# Choosing a splitting for a two-electron $t_{2g}$ site

**Claim:** "Two electrons in a $t_{2g}$ shell pair up only when the splitting $\delta$ exceeds $3J$."

The count behind it is simple. With Hund's exchange $J$ and repulsion $U$ within one orbital, a pair in the lowered orbital costs $U$, while parallel spins in two orbitals cost $U-3J$. Pairing gains one extra $\delta$, so the balance should tip at $\delta=3J$. The curves come from exact diagonalization of a model for an isolated shell with rotationally symmetric interactions.

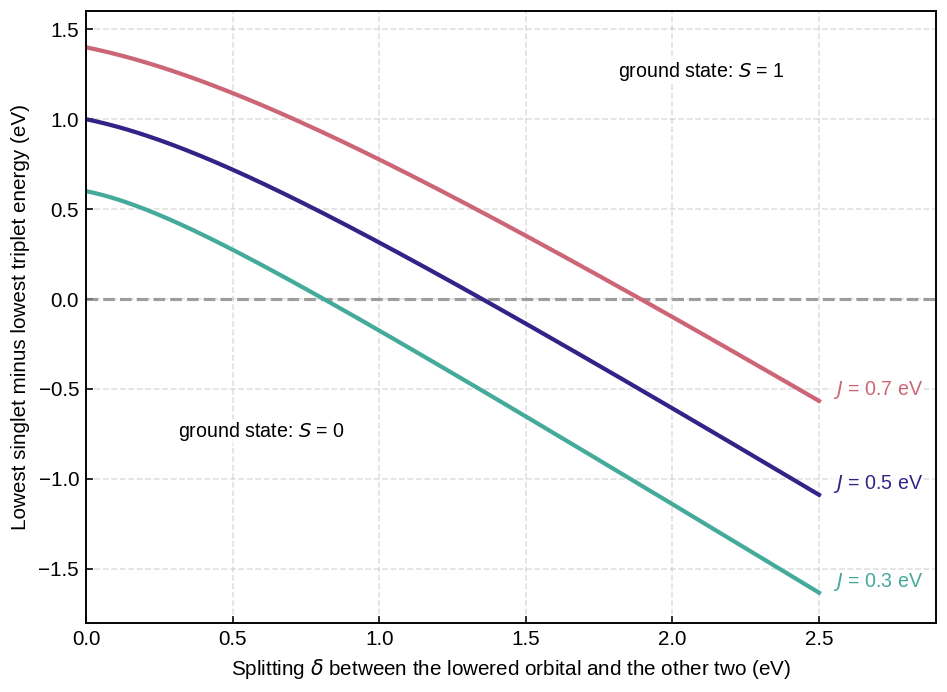

**Where it fails:** follow the dark blue curve to $\delta=1.5$ eV, which is exactly $3J$ for $J=0.5$ eV. The claim puts it on the zero line there, but it has already crossed into the singlet region. The other two curves also cross early, at $\delta=0.9$ eV (teal) and $2.1$ eV (salmon) they are below zero. Divide each crossing by its $J$ and the same ratio appears, about 2.7.

The missing energy comes from pair hopping. The singlet is not purely a pair in the lowered orbital: it mixes with the in-phase combination of pairs in the upper two, which lies $2\delta+J$ higher. The coupling is $\sqrt{2}J$, so second-order perturbation theory lowers the singlet by about

$$\frac{2J^2}{2\delta+J}=\frac{0.50}{3.5}\ \text{eV}\approx0.14\ \text{eV}$$

at the point just inspected. Compare this with the depth of the dark blue curve below zero. The triplet has no doubly occupied orbital and gets no such help.

**Choosing $\delta$**

- **For a spin-0 site**, let the largest plausible $J$ decide. Suppose $J$ lies between 0.5 and 0.7 eV and the triplet must stay at least 0.5 eV above the singlet. The salmon curve is then the limiting one. It passes $-0.5$ eV shortly before its right-hand end, so $\delta=2.5$ eV meets the requirement with a little to spare.
- **For a spin-1 site**, let the smallest plausible $J$ decide. If $J$ lies between 0.3 and 0.5 eV and the singlet must stay at least 0.25 eV above the triplet, the teal curve allows $\delta=0.5$ eV, but little more.

These choices are for the isolated shell. Spin–orbit coupling or hopping to neighbouring atoms can shift the balance, so a design close to a crossing needs a calculation that includes them.